# Hole mobility limited by a remote sheet of acceptor charge

A hole channel at a diamond surface is separated by a dielectric from a plane of negative charges, which may be ionised surface acceptors or trapped electrons. I want the mobility that the random positions of these charges allow, as a function of the hole sheet density $p$, the sheet density $N$ of the charges and their distance $d$.

I use SI units. The elementary charge is $q>0$, in-plane wave vectors are $\mathbf Q$, and permittivities $\varepsilon_i$ are relative ones. For a function of the in-plane position $\boldsymbol\rho$ the Fourier transform is $U(\mathbf Q)=\int U(\boldsymbol\rho)\,e^{-i\mathbf Q\cdot\boldsymbol\rho}\,d^2\rho$.

## Premises

1. **Holes.** They are fermions of charge $+q$ in one isotropic, parabolic, spin-degenerate subband, $E=\hbar^2k^2/2m$, with energy counted into the valence band. They form an unbounded sheet of zero thickness at $z=0$. The temperature is zero.
2. **Dielectrics.** The semiconductor, of permittivity $\varepsilon_s$, fills $z<0$. The spacer, of permittivity $\varepsilon_d$, fills $0<z<d$. An outer medium of permittivity $\varepsilon_c$ fills $z>d$. For the main result the dielectric continues beyond the charges, so that $\varepsilon_c=\varepsilon_d$; I lift this condition in step 9.
3. **Disorder.** Fixed point charges $-q$ lie in the plane $z=d$, at independent and uniformly distributed positions, with mean density $N$. If $N\ne p$, a laterally uniform fixed charge restores neutrality. There is no gate electrode to screen the charges, and there is no other source of scattering.
4. **Screening.** The holes respond linearly and statically to the self-consistent electrostatic potential (the random-phase approximation).
5. **Transport.** Scattering is elastic and conserves spin. Its rate follows from Fermi's golden rule, and the current follows from the Boltzmann equation to first order in the driving field.
6. **Limit.** With $k_F$ the Fermi wave number and $Q_s$ the screening wave number defined in step 3, I take $k_Fd\gg1$ and $Q_sd\gg1$. The second inequality is what I mean by strong screening. Neither is used before step 6.

## 1. The Fermi sea

Each spin direction has $d^2k/(2\pi)^2$ states per unit area. Filling a disc of radius $k_F$ with both directions gives $p=2\pi k_F^2/(2\pi)^2$. The density of states per unit area, $D=dp/dE_F$, follows from the parabolic dispersion:

$$
k_F=\sqrt{2\pi p},\qquad D=\frac{m}{\pi\hbar^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m}=\frac pD. \tag{1}
$$

A hole on the Fermi circle that is scattered elastically through an angle $\theta$ between $0$ and $\pi$ changes its wave vector by

$$
Q=2k_F\sin\frac\theta2 . \tag{2}
$$

For transport I therefore need the scattering potential in the range $0\le Q\le2k_F$.

## 2. Response of the holes

Let a hole have the potential energy $U(\boldsymbol\rho)$. First-order perturbation theory mixes each state $\mathbf k$ with $\mathbf k+\mathbf Q$ and changes the density by $\delta p(\mathbf Q)=-\Pi(Q)\,U(\mathbf Q)$, where $\Pi$ is the static Lindhard function,

$$
\Pi(Q)=2\int\frac{d^2k}{(2\pi)^2}\,\frac{f_0(E_{\mathbf k})-f_0(E_{\mathbf k+\mathbf Q})}{E_{\mathbf k+\mathbf Q}-E_{\mathbf k}} ,
$$

and $f_0$ is the Fermi step. I split the numerator and read both terms as principal values. The substitution $\mathbf k\to-\mathbf k-\mathbf Q$ turns the second term into the first, so

$$
\Pi(Q)=\frac{2m}{\pi^2\hbar^2}\int_0^{k_F}k\,dk\;\mathrm P\!\!\int_0^{2\pi}\frac{d\varphi}{Q^2+2kQ\cos\varphi}.
$$

The angular integral equals $2\pi/\big(Q\sqrt{Q^2-4k^2}\big)$ for $k<Q/2$, and its principal value vanishes for $k>Q/2$. The radial integral thus ends at the smaller of $k_F$ and $Q/2$. Its integrand $k/\sqrt{Q^2-4k^2}$ has the antiderivative $-\tfrac14\sqrt{Q^2-4k^2}$, and the factor in front is $4D/Q$. Hence

$$
\Pi(Q)=\begin{cases}D, & Q\le2k_F,\\[2pt] D\left(1-\sqrt{1-4k_F^2/Q^2}\right), & Q>2k_F.\end{cases} \tag{3}
$$

The response is positive at every $Q$, and it is constant over the whole range (2).

## 3. The screened potential of one charge

I place one charge $-q$ at $\boldsymbol\rho=0$, $z=d$. Away from the two charged planes, each Fourier component of the electrostatic potential obeys Laplace's equation, $\partial_z^2\phi=Q^2\phi$. The solution that is continuous and decays on both sides is

$$
\phi=\begin{cases}A\,e^{Qz}, & z<0,\\ A\cosh Qz+B\sinh Qz, & 0<z<d,\\ (A\cosh x+B\sinh x)\,e^{-Q(z-d)}, & z>d,\end{cases}
$$

with $x=Qd$. By Gauss's law the normal displacement $-\varepsilon_0\varepsilon_i\,\partial_z\phi$ jumps at each plane by the sheet charge there. At $z=0$ a hole has the potential energy $U=qA$, so the induced sheet charge is $q\,\delta p=-q^2\Pi A$. At $z=d$ the transform of the point charge is $-q$. The two conditions read

$$
\varepsilon_0Q\,(\varepsilon_sA-\varepsilon_dB)=-q^2\Pi A,
$$

$$
\varepsilon_0Q\,\big[\varepsilon_d(A\sinh x+B\cosh x)+\varepsilon_c(A\cosh x+B\sinh x)\big]=-q .
$$

The first gives $\varepsilon_dB=(\varepsilon_s+q^2\Pi/\varepsilon_0Q)\,A$. I insert this in the second and write $r=\varepsilon_c/\varepsilon_d$:

$$
U(Q)=-\frac{q^2}{(\cosh x+r\sinh x)\,\big[q^2\Pi+\varepsilon_0Q\,\eta(x)\big]},\qquad
\eta(x)=\varepsilon_s+\varepsilon_d\,\frac{r+\tanh x}{1+r\tanh x}. \tag{4}
$$

For $r=1$ the first bracket is $e^{x}$ and $\eta=\varepsilon_s+\varepsilon_d$. With $\Pi=D$ from (3), the potential in the range needed for transport is

$$
U(Q)=-\frac1D\,\frac{e^{-Qd}}{1+Q/Q_s},\qquad Q_s=\frac{q^2D}{\varepsilon_0(\varepsilon_s+\varepsilon_d)}. \tag{5}
$$

The negative sign says that the charge attracts holes. The induced density $\delta p=-DU$ tends to $1$ as $Q\to0$, so the screening cloud contains one hole in all. For $Q\ll Q_s$ the potential becomes $-e^{-Qd}/D$. It then contains neither $q$ nor a permittivity: it is the shift of the band edge that is needed to accommodate the screening cloud.

## 4. Scattering by the random sheet

I normalise plane waves to a large area $S$, which holds $NS$ charges at positions $\mathbf R_j$. Since the screening is linear, their potentials add. The matrix element for a wave-vector transfer $\mathbf Q=\mathbf k'-\mathbf k$ is

$$
M_{\mathbf k'\mathbf k}=\frac{U(Q)}{S}\sum_je^{-i\mathbf Q\cdot\mathbf R_j}.
$$

The $\mathbf Q=0$ component shifts all energies equally and does not scatter. For $\mathbf Q\ne0$, the squared modulus of the sum has $NS$ diagonal terms, each equal to one. Each cross term averages to zero, because the positions are independent and uniform. The mean of $|M_{\mathbf k'\mathbf k}|^2$ is therefore $N|U(Q)|^2/S$, and the golden rule gives

$$
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac NS\,|U(Q)|^2\,\delta(E_{\mathbf k}-E_{\mathbf k'}). \tag{6}
$$

## 5. From the rate to the mobility

In a weak uniform field $\mathbf F$ along the sheet I write the distribution as $f_0+g_{\mathbf k}$. The rate (6) is symmetric in $\mathbf k$ and $\mathbf k'$, so the Pauli blocking terms of in-scattering and out-scattering cancel. With $\mathbf v=\hbar\mathbf k/m$, the linearised Boltzmann equation is

$$
q\,\mathbf F\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(g_{\mathbf k'}-g_{\mathbf k}).
$$

I try $g_{\mathbf k}=-q\tau(E)\,\mathbf F\cdot\mathbf v\,\partial f_0/\partial E$. The final velocity has a part $\mathbf v\cos\theta$ along the initial one and a perpendicular part proportional to $\sin\theta$. The perpendicular part drops out of the sum, since $W$ is even in $\theta$. The trial form thus solves the equation if

$$
\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(1-\cos\theta).
$$

The current density is $\mathbf j=2\int q\,\mathbf v\,g_{\mathbf k}\,d^2k/(2\pi)^2$. The angular average of $\mathbf v(\mathbf F\cdot\mathbf v)$ is $v^2\mathbf F/2$, and $-\partial f_0/\partial E=\delta(E-E_F)$. So $\mathbf j=q^2D\tau v_F^2\,\mathbf F/2$, with $\tau$ taken at the Fermi energy. By (1), $Dv_F^2/2=DE_F/m=p/m$. The mobility, defined by $\mathbf j=qp\mu\mathbf F$, is then

$$
\mu=\frac{q\tau}{m}. \tag{7}
$$

Because spin is conserved, the sum over final states carries no spin factor. It becomes $\big(Sm/4\pi^2\hbar^2\big)\int dE'\,d\theta$. The delta function removes the energy integral, and the two signs of $\theta$ contribute equally:

$$
\frac1\tau=\frac{Nm}{\pi\hbar^3}\int_0^\pi|U(Q)|^2\,(1-\cos\theta)\,d\theta . \tag{8}
$$

From (2), $1-\cos\theta=Q^2/2k_F^2$ and $d\theta=dQ\big/\big(k_F\sqrt{1-Q^2/4k_F^2}\big)$. This gives

$$
\frac1\tau=\frac{Nm}{2\pi\hbar^3k_F^3}\int_0^{2k_F}\frac{Q^2\,|U(Q)|^2}{\sqrt{1-Q^2/4k_F^2}}\,dQ . \tag{9}
$$

## 6. The limit of distant, strongly screened charges

I insert (5) in (9), change to $x=Qd$, and use $1/D^2=\pi^2\hbar^4/m^2$. With the abbreviations $a=k_Fd$ and $b=Q_sd$,

$$
\frac1\tau=\frac{\pi\hbar N}{8m\,(k_Fd)^3}\,J(a,b),\qquad
J(a,b)=\int_0^{2a}\frac{w(x)\,dx}{(1+x/b)^2\sqrt{1-x^2/4a^2}}, \tag{10}
$$

where $w(x)=4x^2e^{-2x}$. I have put the factor 4 into $w$ to normalise it. From $\int_0^\infty x^ne^{-2x}dx=n!/2^{n+1}$,

$$
\int_0^\infty w\,dx=1,\qquad\int_0^\infty x\,w\,dx=\frac32,\qquad\int_0^\infty x^2w\,dx=3 .
$$

The weight $w$ peaks at $x=1$, that is at $Q=1/d$. The square root in (10) vanishes at the upper limit, so I prove that $J\to1$ by bounding it on both sides.

**Lower bound.** The inverse square root is at least one. The convex function $(1+x/b)^{-2}$ lies above its tangent $1-2x/b$. The integral of $2xw/b$ up to $2a$ is at most $3/b$, and the integral of $w$ beyond $2a$ is $(1+4a+8a^2)e^{-4a}$. Therefore

$$
J\ge J_-=1-\frac3b-(1+4a+8a^2)\,e^{-4a}. \tag{11}
$$

**Upper bound.** I take $a\ge1$, replace $(1+x/b)^{-2}$ by one and split the range at $x=a$. Below the split, $y=x^2/4a^2$ is at most $1/4$. There $(1-y)^{-1/2}\le1+y$, because $(1+y)^2(1-y)=1+y(1-y-y^2)\ge1$. This part contributes at most $1+3/4a^2$. Above the split $w$ decreases, so $w\le4a^2e^{-2a}$, while the inverse square root integrates to $2a(\pi/2-\pi/6)=2\pi a/3$. Together,

$$
J\le J_+=1+\frac{3}{4a^2}+\frac{8\pi}{3}\,a^3e^{-2a}. \tag{12}
$$

Both bounds tend to one when $a$ and $b$ grow, whatever their ratio. Strong screening thus requires $Q_s$ to be large compared with $1/d$; it need not be large compared with $2k_F$. Under premise 6,

$$
\frac1\tau=\frac{\pi\hbar N}{8m\,(k_Fd)^3}. \tag{13}
$$

## 7. The mobility law

Equations (7) and (13) give $\mu=8q(k_Fd)^3/\pi\hbar N$. By (1), $k_F^3=2\pi\sqrt{2\pi}\,p^{3/2}$. Writing $\mu_\infty$ for the mobility in this limit, I obtain

$$
\boxed{\;\mu_\infty=\frac{16\sqrt{2\pi}\;q\,p^{3/2}d^3}{\hbar N}\;} \tag{14}
$$

under premises 1 to 6 with $\varepsilon_c=\varepsilon_d$. At finite $a$ and $b$, premises 1 to 5 give $\mu=\mu_\infty/J$, which lies between $\mu_\infty/J_+$ and $\mu_\infty/J_-$ provided that $a\ge1$ and $J_->0$.

I can trace each factor. The exponential in (5) confines scattering to angles of order $1/k_Fd$. The width of this angular range supplies one power of $1/k_Fd$ in the rate, and the weight $1-\cos\theta$ supplies two more. The mass cancels: the squared potential goes as $m^{-2}$ and the density of final states as $m$, so $\tau\propto m$, and (7) divides by $m$. The permittivities enter through $Q_s$, which has dropped out in the limit.

At fixed $N$ the mobility grows as $p^{3/2}$. In transfer doping each charged acceptor has supplied one hole to the channel, so $N=p$, and (14) becomes

$$
\mu_\infty=\frac{16\sqrt{2\pi}\;q\,p^{1/2}d^3}{\hbar}=\frac{16\,q\,k_Fd^3}{\hbar}. \tag{15}
$$

The mobility is now proportional to $p^{1/2}d^3$. It still rises with doping: the number of scatterers grows as $p$, but the momentum relaxation caused by each falls as $p^{-3/2}$. The sheet conductance $qp\mu_\infty$ grows as $p^{3/2}d^3$. The transport mean free path is $\ell=v_F\tau=\hbar k_F\mu_\infty/q=16k_F^2d^3$.

## 8. Consistency of the premises

Premises 4 and 5 treat the disorder as weak. I check, for $r=1$, that the limit of premise 6 agrees with this.

Linear screening requires the density fluctuations to be small compared with $p$. By (4) and the positivity of $\Pi$, the cloud of one charge obeys $|\delta p(Q)|\le e^{-Qd}$ at every $Q$. The variances of independent charges add, so Parseval's theorem gives

$$
\langle\delta p^2\rangle\le N\int_0^\infty\frac{Q\,dQ}{2\pi}\,e^{-2Qd}=\frac{N}{8\pi d^2},\qquad
\frac{\sqrt{\langle\delta p^2\rangle}}{p}\le\frac{\sqrt{N/p}}{2k_Fd}. \tag{16}
$$

The Boltzmann description requires the level width $\hbar/\tau_0$ to be small compared with $E_F$. Here $1/\tau_0$ is the total scattering rate, which is (8) without the factor $1-\cos\theta$. In the limit, $|U|^2=e^{-2k_Fd\theta}/D^2$ and the angular integral is $1/(2k_Fd\,D^2)$. Hence

$$
\frac1{\tau_0}=\frac{\pi\hbar N}{2m\,k_Fd},\qquad\frac{\hbar}{\tau_0E_F}=\frac{N/p}{2k_Fd},\qquad\frac{\tau}{\tau_0}=(2k_Fd)^2 . \tag{17}
$$

For $N=p$ the bound on the relative fluctuation and the relative level width both equal $1/2k_Fd$, which is small by premise 6. For $N>p$ the level width imposes the further condition $N/p\ll2k_Fd$.

## 9. A different medium beyond the charges

Acceptors on the outer face of a dielectric have $r\ne1$. I insert the general potential (4) in (9). The rate keeps the form (10), with $J$ replaced by

$$
J_r=\int_0^{2a}\frac{4x^2\,dx}{(\cosh x+r\sinh x)^2\left[1+\dfrac xb\,\dfrac{\eta(x)}{\varepsilon_s+\varepsilon_d}\right]^2\sqrt{1-x^2/4a^2}}. \tag{18}
$$

Since $\cosh x+r\sinh x\ge\min(1,r)\,e^x$, the part with $x>a$ vanishes for large $a$ by the estimate used for (12). For $x<a$ the integrand is bounded by a constant times $w$. Also, $\eta$ lies between $\varepsilon_s+\varepsilon_c$ and $\varepsilon_s+\varepsilon_d$, so the square bracket tends to one for large $b$. By dominated convergence, at fixed permittivities $J_r$ tends to

$$
H=\int_0^\infty\frac{4x^2\,dx}{(\cosh x+r\sinh x)^2}.
$$

I define $\beta=(\varepsilon_d-\varepsilon_c)/(\varepsilon_d+\varepsilon_c)$, for which $|\beta|<1$ and $\cosh x+r\sinh x=e^x(1+\beta e^{-2x})/(1+\beta)$. The inverse square of this is $(1+\beta)^2\sum_{n\ge1}n(-\beta)^{n-1}e^{-2nx}$. Each term is integrated with $\int_0^\infty4x^2e^{-2nx}dx=1/n^3$:

$$
H=(1+\beta)^2\sum_{n=1}^\infty\frac{(-\beta)^{n-1}}{n^2}=-\frac{(1+\beta)^2}{\beta}\,\mathrm{Li}_2(-\beta),\qquad\mu=\frac{\mu_\infty}{H}, \tag{19}
$$

where $\mathrm{Li}_2$ is the dilogarithm. The powers of $p$, $d$ and $N$ are unchanged. The integrand of $H$ decreases with $r$, and $H=1$ at $r=1$. An outer medium of lower permittivity than the spacer therefore lowers the mobility.

## 10. Illustration: trapped charge behind a 10 nm dielectric

I take a model diamond channel with a plane of trapped electrons behind $d=$ 10 nm of dielectric. The assumed parameters are a hole mass of 0.5 electron masses, permittivities $\varepsilon_s=$ 6 and $\varepsilon_d=$ 9, and a hole density $p=$ 10¹³ cm$^{-2}$. The trapped electrons are the counter-charge of the holes, so $N=p$. The dielectric at first continues beyond them. All results are those of this model at zero temperature.

| Quantity | Equation | Value |
|---|---|---|
| Fermi wave number $k_F$ | (1) | 0.793 nm$^{-1}$ |
| Fermi energy $E_F$ | (1) | 47.9 meV |
| Screening wave number $Q_s$ | (5) | 2.52 nm$^{-1}$ |
| $a=k_Fd$ | (10) | 7.93 |
| $b=Q_sd$ | (10) | 25.2 |
| Weak-disorder parameter $1/2k_Fd$ | (16), (17) | 0.0631 |
| Transport time $\tau$ | (13) | 54.8 ps |
| Total scattering time $\tau_0$ | (17) | 0.218 ps |

The law (15) gives $\mu_\infty=$ 1.93 × 10⁵ cm$^2$/(V s), with a mean free path of 10.1 µm.

The bounds (11) and (12) place $J$ between 0.881 and 1.012. I evaluate (10) by quadrature after the substitution $x=2a\sin t$, which removes the square root, and find $J=$ 0.899. The mobility at these finite values of $a$ and $b$ is thus 2.14 × 10⁵ cm$^2$/(V s), which is 11 % above the limiting law. With $b\to\infty$ at the same $a$, the integral would be 1.006. The excess therefore comes from the finite screening wave number, which makes the potential (5) weaker than its limiting form.

If the dielectric instead ends at the trapped charge, with vacuum beyond, then $\beta=$ 0.80 and $H=$ 2.75. The limiting mobility (19) is 7.00 × 10⁴ cm$^2$/(V s). The full integral (18) is $J_r=$ 2.47, and the mobility of the same channel is then $\mu_\infty/J_r=$ 7.81 × 10⁴ cm$^2$/(V s).

The mobility is plotted against the hole density for $N=p$ and $d=$ 10 nm, with the mass and permittivities assumed above, both from the limiting laws (15) and (19) and from the full integrals (10) and (18). Both limiting laws rise as $p^{1/2}$, and vacuum beyond the charges lowers the limiting mobility by the factor $H=$ 2.75 at every density. At high density the full results run parallel to these laws and slightly above them, because $b=$ 25.2 stays finite however large $p$ becomes.

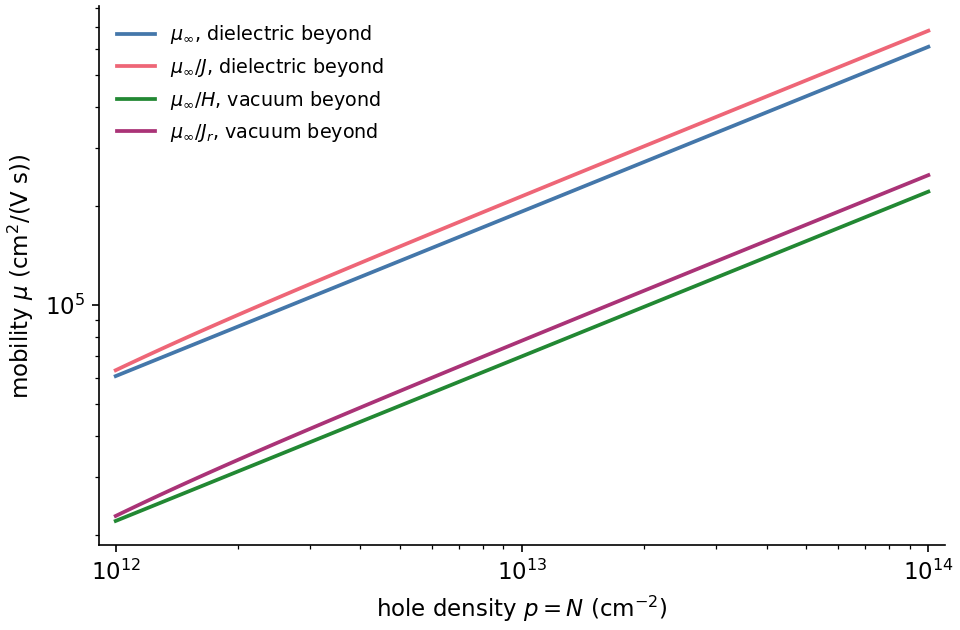

